Appendix. Quadrupole moment and dipole sign of a linear molecule from the rotational g factor and the magnetisability anisotropy

1. Definitions and statement of the result

SI units are used; e is the positive elementary charge, and m_e and m_p are the masses of the electron and the proton. The molecule has N electrons and nuclei of charges Z_K e, held at fixed positions z_K on a line, the z axis. The origin O is the centre of mass. The nuclei move as classical point charges, and their spins are left out. The electronic Hamiltonian H₀ is the nonrelativistic kinetic energy plus a real, local, spin-free potential that is symmetric about the molecular axis and is carried rigidly with the nuclei. Its ground state ψ₀ = |0⟩, of energy E₀, is a nondegenerate ¹Σ state separated from the excited states by a gap. Since H₀ is real and the level is nondegenerate, ψ₀ can be taken real.

For a function f of position, ⟨f⟩ denotes the ground-state expectation value of the sum of f over all electrons. Axial symmetry gives ⟨x²⟩ = ⟨y²⟩. With ρ the charge density of electrons and nuclei together, the charge, dipole moment and quadrupole moment are

Q = e Σ Z_K − eN,   μ = ∫ρ z dV = e Σ Z_K z_K − e⟨z⟩,   (1)

Θ = ½ ∫ρ (3z² − r²) dV = ∫ρ (z² − x²) dV = e Σ Z_K z_K² − e⟨z² − x²⟩.   (2)

For a neutral molecule, μ > 0 means that the positive end points towards +z. A current density j has the magnetic moment

M = ½ ∫ r × j dV.   (3)

Let the molecule turn in the right-handed sense about the x axis through O, with angular velocity ω. Its angular momentum J = Iω defines the moment of inertia I. The rotational g factor is defined by the moment in zero field, M_x = g μ_N J/ħ, where μ_N = eħ/(2m_p). Thus

M_x = ½ Gω,   with G = e g I/m_p.   (4)

In a molecule at rest, a weak field B induces the moment ξ_∥B when it lies along the axis and ξ_⊥B when it is perpendicular to it. These magnetisabilities have the unit J/T², and their anisotropy is Δξ = ξ_∥ − ξ_⊥. The quantities g and Δξ are the parameters of the rotational Zeeman effect: a level with angular momentum projection kħ on the field shifts in first order by −g μ_N Bk, and a molecule held at an angle θ to the field has the second-order energy −½(ξ_⊥ + Δξ cos²θ)B².

The field enters through the vector potential A = ½ B × r. Replacing each electron momentum p by p + eA gives

H = H₀ + (e/2m_e) B·L + (e²/8m_e) Σ |B × r_i|²,   (5)

where L is the electronic orbital angular momentum about O. The operator −∂H/∂B is the electronic part of the moment (3). When the nuclei turn, H₀ is replaced by H₀(t) = U H₀ U†, with the rotation operator U = exp(−iωtL_x/ħ).

An isotopic substitution is taken to change the masses and to leave the nuclear distances and H₀ as they are. Primes mark the substituted molecule. Its centre of mass O′ lies at z = a, and the direction of z is kept. If one nucleus K gains the mass δm and the new total mass is m′, then

a = δm z_K/m′.   (6)

The two relations to be derived are

Θ = e g I/m_p − (4m_e/e)(ξ_∥ − ξ_⊥),   (7)

with Θ referred to the centre of mass, and

(e/m_p)(g′I′ − gI) = −2μa + Qa².   (8)

For a neutral molecule and a ≠ 0, the second gives the dipole moment with its sign:

μ = −e(g′I′ − gI)/(2m_p a).   (9)

2. First derivation: perturbation sums and sum rules

(a) The magnetisabilities

Let |n⟩ and E_n be the eigenstates and eigenvalues of H₀. Sums over n run over all excited states, the continuum included. In a Σ state L_z|0⟩ = 0. The expectation value ⟨0|L_x|0⟩ vanishes as well, because L_x is Hermitian and purely imaginary while ψ₀ is real. Define the paramagnetic sum

S = Σ_n |⟨n|L_x|0⟩|²/(E_n − E₀).   (10)

For a field along x, the energy has no term linear in B. The quadratic term comes from the last term of (5) in first order and from the middle term in second order:

ΔE = (e²B²/8m_e)⟨y² + z²⟩ − (eB/2m_e)² S.

Setting this equal to −½ξ_⊥B² gives

ξ_⊥ = −(e²/4m_e)⟨y² + z²⟩ + (e²/2m_e²) S.   (11)

For a field along z the corresponding sum vanishes term by term, since L_z|0⟩ = 0, and

ξ_∥ = −(e²/4m_e)⟨x² + y²⟩.   (12)

(b) The g factor

In zero field the electrons of the turning molecule obey iħ ∂Ψ/∂t = H₀(t)Ψ. Write Ψ = UΦ. Since iħ ∂U/∂t = ωL_x U, the function Φ obeys

iħ ∂Φ/∂t = (H₀ − ωL_x)Φ,

in which the Hamiltonian does not depend on time. The stationary state that grows out of the ground state is, to first order in ω,

|Φ⟩ = |0⟩ + ω Σ_n |n⟩⟨n|L_x|0⟩/(E_n − E₀).

The operator U commutes with L_x, so the electronic angular momentum in the laboratory is

⟨Φ|L_x|Φ⟩ = 2ωS.   (13)

Multiplied by −e/(2m_e), this gives the electronic magnetic moment −eωS/m_e. Nucleus K runs on a circle of radius |z_K| and contributes ½ Z_K e z_K² ω by (3). Adding the contributions and comparing with (4),

G = e g I/m_p = e Σ Z_K z_K² − (2e/m_e) S.   (14)

(c) Elimination of the sum

Subtract (11) from (12) and multiply by 4m_e/e. The terms in ⟨y²⟩ cancel, leaving

(4m_e/e)(ξ_∥ − ξ_⊥) = e⟨z² − x²⟩ − (2e/m_e) S.   (15)

The sum S has the same coefficient in (14) and (15). Their difference is

e g I/m_p − (4m_e/e)(ξ_∥ − ξ_⊥) = e Σ Z_K z_K² − e⟨z² − x²⟩,

and the right side is Θ by (2). This proves (7).

(d) The isotopic shift

The substituted molecule has the same states |n⟩ but turns about O′. Equation (14) holds for it with z_K − a in place of z_K and with the angular momentum about O′,

L_x′ = Σ [y_i p_zi − (z_i − a) p_yi] = L_x + aP_y,

where P_y is the y component of the total electronic momentum. Inserting this in (10),

S′ = S + 2a Re Σ_n ⟨0|L_x|n⟩⟨n|P_y|0⟩/(E_n − E₀) + a² Σ_n |⟨n|P_y|0⟩|²/(E_n − E₀).   (16)

Both new sums can be done in closed form. Let Y = Σ y_i. A local potential commutes with Y, so P_y = (im_e/ħ)[H₀, Y], and

⟨n|P_y|0⟩ = (im_e/ħ)(E_n − E₀)⟨n|Y|0⟩.

The energy difference cancels the denominator. The term n = 0 may then be added to the sum, because ⟨0|Y|0⟩ = 0. For a Hermitian operator C, completeness of the states gives

2 Re Σ_n ⟨0|C|n⟩⟨n|P_y|0⟩/(E_n − E₀) = (im_e/ħ)⟨0|[C, Y]|0⟩.   (17)

For C = L_x the commutator is iħ Σ z_i, and the right side equals −m_e⟨z⟩. For C = P_y the commutator is −iħN, and the right side equals m_e N, which is the Thomas–Reiche–Kuhn sum rule. Equation (16) becomes

S′ = S − m_e a⟨z⟩ + ½ m_e N a².   (18)

The nuclear sum in (14) changes by −2a Σ Z_K z_K + a² Σ Z_K. Together with (18) this gives

G′ − G = −2a (e Σ Z_K z_K − e⟨z⟩) + a² (e Σ Z_K − eN) = −2μa + Qa²,

which proves (8).

The same sum rules fix the behaviour of ξ_⊥. On moving the origin to O′, the first term of (11) changes by −(e²/4m_e)(Na² − 2a⟨z⟩), and by (18) the second changes by the opposite amount. Equation (12) does not contain z. Both magnetisabilities are therefore the same for the two isotopic forms.

3. Second derivation: Larmor's theorem and the current density

(a) Rotation and field applied together

Let the molecule turn about x while a field B acts along x. Consider the state that turns steadily with the nuclei and reduces to ψ₀ when ω and B go to zero. The real function ψ₀ carries no current, so the magnetic moment has no term of order zero. To first order it is a linear function of ω and B. Its two coefficients are identified by putting B = 0 and ω = 0 in turn:

M_x = ½ Gω + ξ_⊥B.   (19)

If the current density can be found for one ratio of ω to B, equation (19) yields one relation between G and ξ_⊥. The next step finds that ratio.

(b) Rigid rotation at the Larmor frequency

Take as a trial function the unperturbed ground state carried round with the nuclei,

Ψ = exp(−iE₀t/ħ) Uψ₀.

Differentiation gives iħ ∂Ψ/∂t = (E₀ + ωL_x)Ψ. Since Uψ₀ is the ground state of H₀(t), the Hamiltonian (5) gives HΨ = [E₀ + (eB/2m_e)L_x]Ψ, apart from the term in B². The trial function thus solves the time-dependent Schrödinger equation to first order in B if

ω = eB/(2m_e).   (20)

This is Larmor's theorem for the electrons of a molecule whose nuclei are made to turn at the same rate.

The electronic current density follows from the velocity operator (p + eA)/m_e:

j_el(r₁) = −(eN/m_e) Re ∫ Ψ* [p₁ + eA(r₁)] Ψ dτ,

where dτ covers all spins and the positions of the other electrons. A rotation of the coordinates turns a real function into a real function, so Ψ is real apart from a phase that depends on time alone. The term in p₁ is then purely imaginary and drops out. With ρ_el the electronic charge density, what remains is

j_el = ρ_el (e/m_e) A = ρ_el (e/2m_e) B × r = ρ_el ω x̂ × r,

where (20) was used in the last step and x̂, ŷ, ẑ are the unit vectors of the axes. The nuclei have the velocity field ω x̂ × r by construction. Under condition (20) the whole charge distribution therefore moves as a rigid body:

j = ρ ω x̂ × r.   (21)

(c) The two second moments

Insert (21) in (3) at the instant when the molecular axis lies along z. The x component of r × (x̂ × r) is y² + z², so

M_x = ½ ω ∫ρ (y² + z²) dV.

The same moment is given by (19) with B = 2m_e ω/e. Equating the two and dividing by ω/2,

∫ρ (y² + z²) dV = G + (4m_e/e) ξ_⊥.   (22)

Now let the field lie along z, with the nuclei at rest. Since ψ₀ is unchanged by rotation about z, the term of (5) linear in B annihilates it, and ψ₀ remains a solution to first order. The electronic current is again ρ_el (e/2m_e) B × r, and its moment is

M_z = (eB/4m_e) ∫ρ_el (x² + y²) dV.

The nuclei lie at x = y = 0, so ρ_el may be replaced by ρ in this integral. With M_z = ξ_∥B,

∫ρ (x² + y²) dV = (4m_e/e) ξ_∥.   (23)

Subtracting (23) from (22) leaves ∫ρ (z² − x²) dV on the left. This is Θ by (2), and the right side is G − (4m_e/e)(ξ_∥ − ξ_⊥). Equation (7) is proved a second time.

(d) The isotopic shift as a change of frame

Set B = 0, and let j be the current density of the original molecule turning about O. The substituted molecule turns about O′ with the same ω. At the instant considered, its point O moves with the velocity

v = ω x̂ × (−a ẑ) = ωa ŷ.

View this motion from a frame that travels with O without turning. There the nuclei turn about O just as in the original molecule. The electrons feel in addition a uniform inertial force of magnitude m_e ω²|a|, which is of second order in ω. To first order, the current density in this frame is therefore j.

The Galilean transformation back to the laboratory multiplies the wave function by exp(im_e v·Σ r_i/ħ) and by a phase independent of position. It adds v to the velocity of each electron, as it does for each nucleus, so

j′ = j + ρv.   (24)

The integral of j is also needed. The continuity equation ∂ρ/∂t = −∇·j and an integration by parts show that it equals the rate of change of the dipole vector. That vector turns with the molecule, and hence

∫ j dV = ω x̂ × μẑ = −ωμ ŷ.   (25)

The moment of the substituted molecule about its own centre of mass is

M_x′ = ½ ∫ [y j_z′ − (z − a) j_y′] dV = M_x + ½ a ∫ j_y dV − ½ ωa ∫ρ (z − a) dV.

By (25) the second term is −½ωaμ, and by (1) the third is −½ωa(μ − Qa). Thus

M_x′ − M_x = −ωμa + ½ ωQa².   (26)

With M_x = ½Gω and M_x′ = ½G′ω, this is (8). For a neutral molecule, half of the shift −2μa comes from moving the point about which the moment is taken, and half from the current of the translating dipole.

Finally, write (22) about O′. Its left side changes by −2μa + Qa², and G changes by the same amount. Hence ξ_⊥ is unchanged, in agreement with Section 2(d).

4. What each route assumes

(a) Premises common to both

Both routes use the Hamiltonian (5), a nondegenerate ground state with neither spin nor orbital angular momentum, and a magnetic moment taken to first order in ω and B. Both prescribe the motion of a rigid nuclear frame about a fixed axis. The moments Θ and μ are accordingly those of one geometry, with no vibrational average. For (8), both take that geometry and the electronic potential to be the same in the two isotopic forms.

The nuclear masses enter by fixing the point about which a free molecule turns. Each route determines the product gI, through the ratio M_x/ω, so the I in (7) must be the one that relates J to ω in the definition of g. By (13) it is the nuclear moment of inertia plus 2S. The quadrupole moment obtained refers to the centre of mass of the form whose g and I are inserted. Since Δξ is common to both forms, (7) and (8) give

Θ′ = Θ − 2μa + Qa²,   (27)

which is also what (2) gives when z is replaced by z − a. For an ion, μ in these equations is the dipole moment about O. For a neutral molecule it is independent of the origin.

The g factors must be supplied with their signs. Reversing the signs of both g and g′ reverses μ in (9). Reversing the z axis changes the signs of a and μ together, so the end of the molecule found to be positive does not depend on that choice.

(b) The first route

The first route assumes that Rayleigh–Schrödinger perturbation theory applies and that S is finite. The elimination rests on the fact that field and rotation couple to the electrons through one operator, L_x. For this the origin of the vector potential must lie on the axis of rotation. The value of S is never used: if the same truncated sum is put into (11) and (14), the combination (7) still returns the Θ of the ground state.

The isotope relation asks for more. Equation (17) needs a complete set of states and a potential that commutes with Y, so a truncated sum need not satisfy (8). In return, this route gives G and ξ_⊥ separately. Each term of (10) is non-negative, and (14) therefore implies gI/m_p ≤ Σ Z_K z_K². A negative g means that the electronic term 2S/m_e exceeds this nuclear sum.

(c) The second route

The second route uses no excited states and no completeness relation. It assumes that the steady state is unique and that its moment is differentiable in ω and B at zero, which is the content of (19). It needs a ground state without current. It also needs one charge-to-mass ratio for all the particles treated by quantum mechanics, so that the single frequency (20) serves for all of them. The nuclei are exempt because their motion is prescribed.

Condition (20) places no restriction on the field or the rotational state in a measurement. It selects one line in the plane of ω and B, along which the constant coefficients of (19) are compared. For the same reason the route yields the combination (22) and leaves G and ξ_⊥ separately undetermined. Its isotope relation rests on Galilean invariance and on local conservation of charge, with a current that decays fast enough for the surface term in (25) to vanish. The locality of the potential, which the first route uses in a commutator, enters here through the form of the current density and the continuity equation.

5. A solvable model

Let a rigid frame carry a charge +e at z = b and uncharged masses that place the centre of mass at O. One electron is bound to the frame in a harmonic well centred at z = d, with angular frequencies Ω_∥ along the axis and Ω_⊥ across it. The Gaussian ground state has ⟨x²⟩ = ħ/(2m_eΩ_⊥) and ⟨z²⟩ = d² + ħ/(2m_eΩ_∥), so that

μ = e(b − d),   Θ = e(b² − d²) − (eħ/2m_e)(1/Ω_∥ − 1/Ω_⊥).   (28)

The operator L_x connects the ground state with two states. One has a single quantum along y, and the other has one quantum along each of y and z. Their contributions to (10) are, in that order,

S = ½ m_e d² + ħ(Ω_∥ − Ω_⊥)²/[4Ω_∥Ω_⊥(Ω_∥ + Ω_⊥)].   (29)

Equations (11), (12) and (14) then give

ξ_⊥ = −e²ħ/[2m_e²(Ω_∥ + Ω_⊥)],   ξ_∥ = −e²ħ/(4m_e²Ω_⊥),

G = e(b² − d²) − (eħ/2m_e)(Ω_∥ − Ω_⊥)²/[Ω_∥Ω_⊥(Ω_∥ + Ω_⊥)].

Inserted in (7), these reproduce the Θ of (28). Replacing b and d by b − a and d − a changes G by −2ea(b − d) = −2μa, as (8) requires. If the first term of (29) is dropped, (7) survives, but the shift becomes e(a² − 2ab) and no longer contains the electronic part of the dipole moment.

In atomic units (ħ = e = m_e = 1), take the assumed values Ω_⊥ = 1, Ω_∥ = 0.6, b = 1, d = 0.4 and a = 0.25. Let W be the lowest eigenvalue of the Hamiltonian (5) with −ωL_x added. The electronic part of G is −2∂²W/∂ω∂B for a field along x, and each magnetisability is −∂²W/∂B² for the corresponding field direction, all at ω = B = 0. Numerical diagonalisation in 16 oscillator states gives G = 0.7567 and Δξ = 0.0625, so that G − 4Δξ = 0.5067. Equation (28) gives Θ = 0.5067. Repeating the diagonalisation about O′ gives G′ − G = −0.300, and −2μa = −0.300.

Relation (7) splits Θ into the terms G and −4Δξ, and the figure shows the closed forms of all three as functions of Ω_∥, with Ω_⊥ = 1, b = 1 and d = 0.4 held fixed in atomic units. For an isotropic well Δξ vanishes, and G reaches its maximum b² − d² = 0.84, where it equals Θ. On either side the second term of (29) lowers G, while −4Δξ is negative for Ω_∥ < Ω_⊥ and positive for Ω_∥ > Ω_⊥, so that their sum follows the steadily rising Θ of (28).

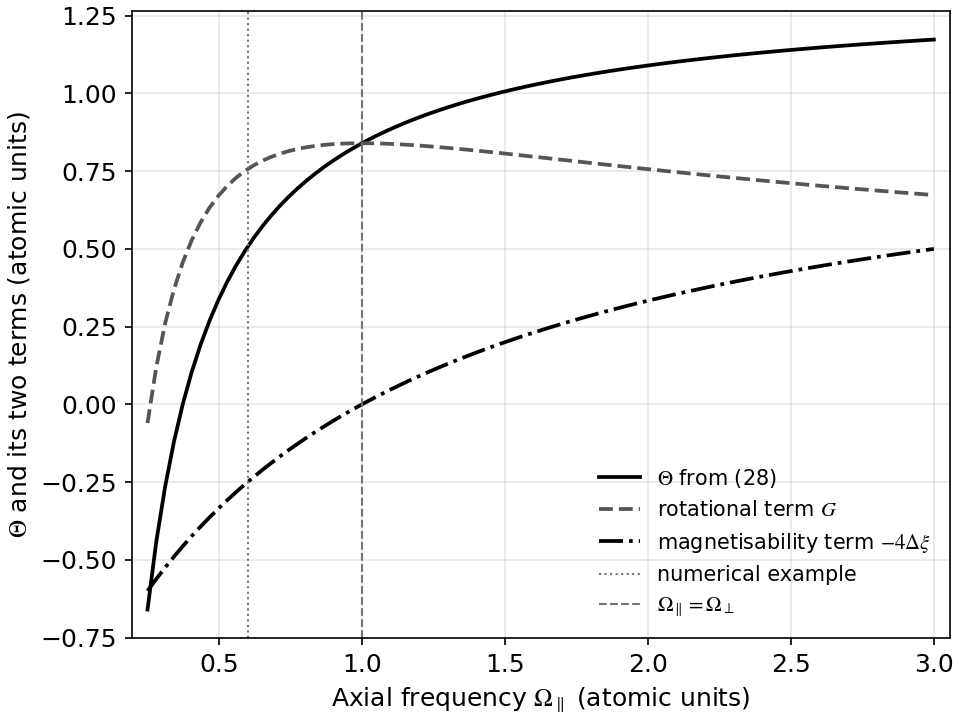

6. A model of OCS

Represent the process gas OCS by three point masses on a line, with z directed from O to S. The given masses are 15.995 amu for ¹⁶O, 12.000 amu for ¹²C, 31.972 amu for ³²S and 33.968 amu for ³⁴S. The assumed bond lengths are 1.15 Å for C–O and 1.55 Å for C–S. The assumed Zeeman parameters are g = −0.0290 for the ³²S form, g′ = −0.0284 for the ³⁴S form and Δξ = -1.5 × 10⁻²⁸ J/T² for both. All results below belong to this model.

The moments of inertia are I = 81.772 amu Å² and I′ = 83.823 amu Å². The two terms of (7) for the ³²S form have opposite signs:

e g I/m_p = −3.772 × 10⁻³⁹ C m²,

−(4m_e/e)Δξ = 3.411 × 10⁻³⁹ C m².

Their sum is Θ = −3.61 × 10⁻⁴⁰ C m². Because of the partial cancellation, a relative error in Δξ produces a relative error in Θ that is 9.5 times as large.

The sulfur nucleus lies at z = 1.03 Å from the centre of mass. By (6), the heavier isotope moves that centre towards sulfur by a = 0.0332 Å. With no dipole moment, (8) would require g′ = gI/I′ = −0.02829. The assumed g′ lies below this value, so g′I′ − gI is negative. Equation (9) gives

μ = 2.20 × 10⁻³⁰ C m = 0.659 D,

and the positive sign makes sulfur the positive end of the model molecule. An assumed error of 10⁻⁵ in g′ alone would change μ by 0.060 D in magnitude and leave its sign intact. About the centre of mass of the ³⁴S form, (7) with g′ and I′ gives Θ′ = −3.75 × 10⁻⁴⁰ C m², which equals Θ − 2μa as required by (27).